Cube-root opening of reconstruction-driven faceting

STATEMENT

A vicinal crystal surface is inclined to a flat facet by a small mean slope s₀. Below a temperature Tc the flat facet reconstructs, which lowers its free energy per unit area by D. The unreconstructed stepped surface of slope s has the free energy

f(s) = γ₀ + b s + g s³, g > 0,

per unit area projected on the facet plane. Then, under premises P1 to P5 below:

(a) With

s* = (D/(2·g))^(1/3),

a surface of mean slope 0 < s₀ < s* has its lowest free energy when it is split into reconstructed flat facets and stepped regions of slope s*. A surface of mean slope s₀ ≥ s* has its lowest free energy when it is uniform.

(b) The facets cover the fraction φ = 1 − s₀/s* of the projected area, and the splitting lowers the free energy per projected area by

G = g (s* − s₀)² (s₀ + 2·s*).

(c) If the reconstruction of the flat facet is a first-order transition with latent heat L per unit area, then for T → Tc from below

s* ≈ C (Tc − T)^(1/3), C = [L/(2·g_c·Tc)]^(1/3),

where g_c is the value of g at Tc. The sign ≈ means that the ratio of the two sides tends to 1.

CONVENTIONS AND PREMISES

The facet plane is horizontal, with coordinates x and y, and the steps run along y. The surface height z falls in the direction of x, and the local slope is p = −dz/dx. It is related to the inclination angle θ by p = tan θ. A piece of surface with inclination θ has the true area 1/cos θ per unit projected area. If γ(θ) is the free energy per true area, the projected free energy is therefore γ(θ)/cos θ. All free energies below are projected ones. For the flat facet, θ = 0 and the two kinds agree.

P1. The surface varies along x alone, and its steps have one sign, so that 0 ≤ p ≤ p_max. The slopes are averages over lengths that contain many steps.

P2. For 0 < p ≤ p_max the surface is unreconstructed and has the free energy f(p) = γ₀ + b p + g p³, with g > 0. The constant γ₀ is the free energy of the unreconstructed flat facet.

P3. For p = 0 the surface may be reconstructed. Its free energy is then γ₀ − D, where D > 0 for T < Tc, D = 0 at Tc and D < 0 for T > Tc.

P4. The total free energy is the sum of the local contributions. Edges between facets and stepped regions, and elastic interactions between these regions, contribute nothing.

P5. The slope s* lies within the range of f, that is, D ≤ 2 g p_max³.

The form of f in P2 follows from a simple step model. Let each step have height h and free energy β per unit length, and let neighbouring steps at distance ℓ repel each other with a free energy A/ℓ² per unit length. One gap is counted per step. The slope is p = h/ℓ, so a unit of projected area contains a step length 1/ℓ = p/h. Hence

f(p) = γ₀ + (p/h)(β + A p²/h²) = γ₀ + (β/h) p + (A/h³) p³.

This gives b = β/h and g = A/h³. The linear term counts the steps, and the cubic term is their repulsion. A quadratic term is absent because the interaction falls off as ℓ⁻².

PROOF OF (a) AND (b)

Step 1. The fixed quantity.

Let the surface extend over a length X along x. The average of p over this length is the total fall in height divided by X. This is fixed by the miscut of the crystal. Every admissible profile therefore satisfies

⟨p⟩ = s₀,

where the brackets denote the average over projected area. By P4 the free energy per projected area is ⟨F(p)⟩, where F(p) = f(p) for p > 0, and F(0) = γ₀ − D for T < Tc.

Step 2. The best slope for a two-phase surface.

Consider first a surface made of reconstructed facets and stepped regions of a single slope p ≥ s₀. The condition ⟨p⟩ = s₀ requires the stepped regions to cover the fraction s₀/p. The free energy is

(1 − s₀/p)(γ₀ − D) + (s₀/p) f(p) = γ₀ − D + s₀ K(p),

with

K(p) = [f(p) − γ₀ + D]/p = b + g p² + D/p.

K(p) is the slope of the chord that joins the facet point (0, γ₀ − D) to the point (p, f(p)). Its derivatives are

K′(p) = 2 g p − D/p²,
K″(p) = 2·g + 2·D/p³ > 0.

K thus has a single minimum, where 2 g p³ = D. This is p = s* = (D/(2·g))^(1/3). The coefficient b adds a constant to K and drops out of the condition: splitting the surface gathers the steps together but leaves their number unchanged.

The same condition can be read as a tangent construction. The tangent to f at p meets the axis of zero slope at

f(p) − p f′(p) = γ₀ + b p + g p³ − b p − 3 g p³ = γ₀ − 2 g p³.

It passes through the facet point when γ₀ − 2 g p³ = γ₀ − D, which again gives s*. The factor 2 is the difference between the 3 from differentiating the cubic term and the 1 from the term itself.

Step 3. No other profile does better when 0 < s₀ < s*.

Step 2 compared a restricted set of surfaces. To include every profile, take the tangent at s*,

t(p) = γ₀ − D + m p, m = b + 3 g s*².

For p > 0, insertion of D = 2 g s*³ gives

F(p) − t(p) = g p³ − 3 g s*² p + 2 g s*³ = g (p − s*)² (p + 2·s*).

The last form is verified by multiplying out: (p² − 2·p·s* + s*²)(p + 2·s*) = p³ − 3 s*² p + 2 s*³. The right side is zero at p = s* and positive at every other p > 0. At p = 0 the reconstructed facet gives F(0) − t(0) = 0. Consequently F(p) ≥ t(p) for all admitted slopes, with equality at p = 0 and p = s* and nowhere else.

Averaging this inequality over any profile, and using the linearity of t, gives

⟨F(p)⟩ ≥ ⟨t(p)⟩ = t(⟨p⟩) = t(s₀).

The bound is reached exactly when the local slope is 0 or s* everywhere, apart from a set of zero area. The condition ⟨p⟩ = s₀ then fixes the stepped fraction at s₀/s* and the facet fraction at φ = 1 − s₀/s*. This proves the splitting for 0 < s₀ < s*, and the facet fraction.

Step 4. The uniform surface wins when s₀ ≥ s*.

For s₀ = s* the argument of Step 3 still holds. A profile with slopes 0 and s* and with mean s* has no facet area, so the surface is uniform.

For s₀ > s* use the tangent to f at s₀,

t₀(p) = f(s₀) + f′(s₀)(p − s₀).

The algebra of Step 3, with s₀ in place of s*, gives for p > 0

f(p) − t₀(p) = g (p − s₀)² (p + 2·s₀) ≥ 0.

At p = 0 the tangent has the value γ₀ − 2 g s₀³. The reconstructed facet lies above it by

(γ₀ − D) − (γ₀ − 2 g s₀³) = 2·g·(s₀³ − s*³) > 0.

Hence ⟨F(p)⟩ ≥ t₀(s₀) = f(s₀), with equality for the uniform surface p = s₀ alone. This completes (a).

The same proof covers T ≥ Tc. The lowest free energy of the flat facet is then γ₀, which lies above the tangent by 2 g s₀³ > 0. Every surface of slope s₀ > 0 is uniform there.

Step 5. The free energy gained.

For 0 < s₀ < s* the uniform unreconstructed surface has the free energy f(s₀), and the split surface has t(s₀). Their difference is the expression of Step 3 taken at p = s₀:

G = f(s₀) − t(s₀) = g (s* − s₀)² (s₀ + 2·s*).

For s₀ → 0 it becomes 2 g s*³ = D, the gain of a facet that reconstructs over its whole area. For s₀ → s* it vanishes as 3 g s* (s* − s₀)². This completes (b).

Step 6. Slope variations without reconstruction.

The second derivative f″(s₀) = 6 g s₀ is positive. Small slope variations about s₀ > 0, made without any reconstruction, therefore raise the free energy even when s₀ < s*. To lower the free energy, some part of the surface has to reach p = 0 and reconstruct.

PROOF OF (c)

Step 7. D near the transition.

Let the crystal consist of one component, at fixed pressure and fixed lattice strain, with surface atoms free to exchange with the bulk. Place the dividing surface so that the excess number of atoms is zero. The surface free energy then obeys dγ = −σ dT, where σ is the excess entropy per unit area.

Let σ_u and σ_r be the entropies of the unreconstructed and the reconstructed flat facet. Since D is the free energy of the first minus that of the second,

dD/dT = −(σ_u − σ_r).

At Tc the two free energies are equal. The heat taken up per unit area on passing from the reconstructed to the unreconstructed facet is L = Tc (σ_u − σ_r). A first-order transition has L ≠ 0, and L > 0 because D changes from positive to negative as T rises through Tc. With τ = Tc − T, the expansion about Tc is

D = (L/Tc) τ + o(τ),

where o(τ) denotes a term that vanishes faster than τ.

Step 8. The cube root.

Let g be continuous and positive at Tc. Then

s*³/τ = D/(2·g·τ) → L/(2·g_c·Tc) for τ → 0.

Taking the cube root gives s*/τ^(1/3) → C, which is (c). As D → 0, premise P5 is satisfied close enough to Tc. The derivative ds*/dT grows without bound in magnitude at Tc, because τ^(1/3) has an unbounded derivative at τ = 0.

Step 9. The first correction.

Suppose that D and g have one further term each,

D = (L/Tc) τ [1 + k τ + o(τ)], g = g_c [1 + a τ + o(τ)].

Then s* = C τ^(1/3) [(1 + kτ)/(1 + aτ)]^(1/3) to this order, and expansion of the bracket gives

s* = C τ^(1/3) [1 + (k − a) τ/3 + o(τ)].

A smooth temperature dependence of the step repulsion thus changes the correction and leaves the exponent 1/3 unchanged. The temperature dependence of b does not enter at all.

CONSEQUENCES

Onset for a fixed miscut. Take D = (L/Tc) τ and a constant g. A surface of mean slope s₀ begins to split at the temperature Tf where s* = s₀:

Tc − Tf = 2 g s₀³ Tc/L.

The depression of the onset below Tc grows as the cube of the miscut slope. Below Tf the ratio s₀/s* equals [(Tc − Tf)/(Tc − T)]^(1/3), so the facet fraction is

φ = 1 − [(Tc − Tf)/(Tc − T)]^(1/3).

Just below Tf it starts linearly, φ ≈ (Tf − T)/[3(Tc − Tf)]. The facet area grows from zero, while the slope difference between facet and stepped region starts at the finite value s₀.

Step spacing. The stepped regions have the mean spacing ℓ* = h/s*. Near Tc it varies as (Tc − T)^(−1/3). At fixed temperature ℓ* does not depend on s₀ as long as 0 < s₀ < s*. A larger miscut then increases the area of the stepped regions and leaves their slope unchanged.

Origin of the exponent. Let the step repulsion be A/ℓⁿ with n > 0, so that the last term of f becomes g p^(n+1). For p > 0 its second derivative is n(n+1) g p^(n−1) > 0, so f is strictly convex and lies above each of its tangents. The tangent at p meets the axis at γ₀ − n g p^(n+1). The coexisting slope is therefore

s* = [D/(n g)]^(1/(n+1)),

and a linear D gives s* ∝ (Tc − T)^(1/(n+1)). The cube root belongs to n = 2. It combines a repulsion that falls off as ℓ⁻² with a free-energy difference that starts linearly in Tc − T.

Steps on the reconstructed facet. Premise P2 excludes a reconstructed surface with p > 0. It can be relaxed. Let such a surface have the free energy γ₀ − D + b_r p + g_r p³ with g_r ≥ 0, and let S be the larger of s₀ and s*. The tangent to f at S is γ₀ − 2 g S³ + (b + 3 g S²) p. The reconstructed stepped surface lies above this tangent by

2 g S³ − D + (b_r − b − 3 g S²) p + g_r p³.

The first two terms together are not negative, because S ≥ s*. If b_r > b + 3 g S², the whole expression is positive for p > 0, and the proofs of Steps 3 and 4 remain valid. The condition says that a step must cost sufficiently more on the reconstructed facet than on the unreconstructed one.

NUMERICAL ILLUSTRATION: A MODEL VICINAL SEMICONDUCTOR WAFER

Consider a model semiconductor wafer that is annealed before epitaxy and whose flat facet reconstructs in a first-order transition. The following parameters are assumed:

step height h = 0.3 nm
step repulsion coefficient A = 0.1 eV nm
transition temperature Tc = 1100 K
latent heat L = 0.1 eV/nm²
largest slope described by f, p_max = 0.2

D is taken as linear in Tc − T, and g as constant. The results below are those of this model. The wafer has the mean slope s₀ = 0.035 and is held at T = 1050 K.

The coefficient of the cubic term is

g = A/h³ = 3.70 eV/nm².

The reconstruction lowers the free energy of the flat facet by

D = L (Tc − T)/Tc = 4.55 meV/nm².

The slope of the stepped regions follows as

s* = (D/(2·g))^(1/3) = 0.0850,

which is an inclination of 4.86 degrees. It lies below p_max, as P5 requires, and above s₀, so the uniform surface is not the state of lowest free energy.

In the split state the facets cover the fraction φ = 1 − s₀/s* = 0.588 of the projected area. The mean step spacing is h/s₀ = 8.57 nm on the uniform surface and h/s* = 3.53 nm in the stepped regions. The splitting lowers the free energy by G = 1.90 meV/nm².

On slow cooling in equilibrium, this wafer begins to split at

Tf = Tc − 2 g s₀³ Tc/L = 1096.5 K,

which is 3.49 K below the transition of the flat facet.

The mean slope s₀ is varied in the plot of the onset temperature Tf, with g = 3.70 eV/nm², L = 0.1 eV/nm² and Tc = 1100 K held fixed. Surfaces below the curve are split and those above it are uniform. Read at a fixed temperature, the curve gives the slope s* of the stepped regions, which is 0.0850 at 1050 K and shrinks to zero at Tc.

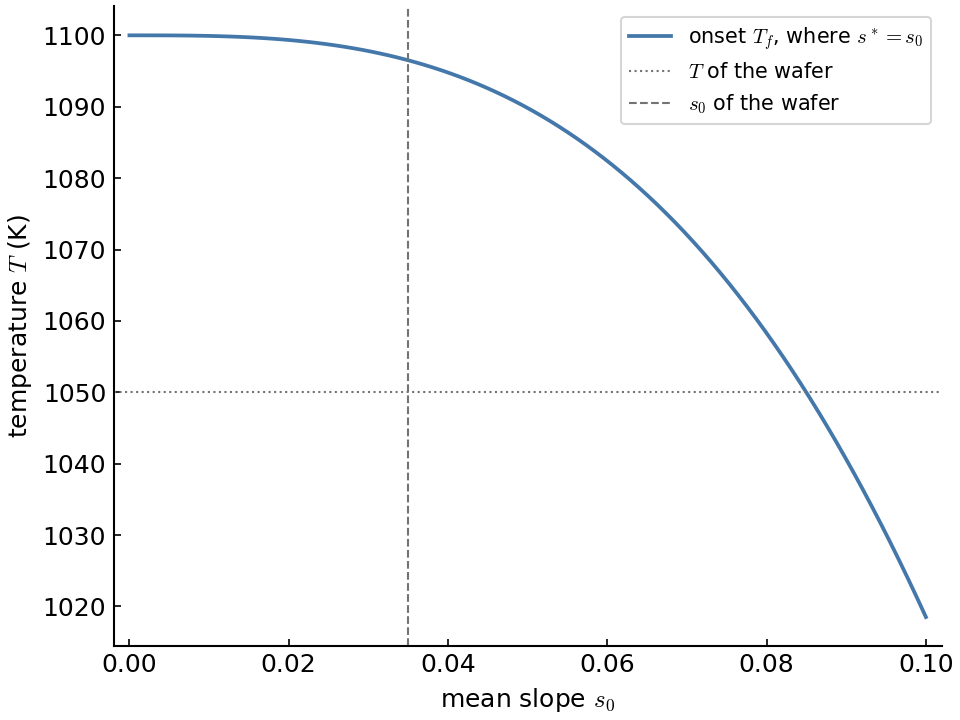

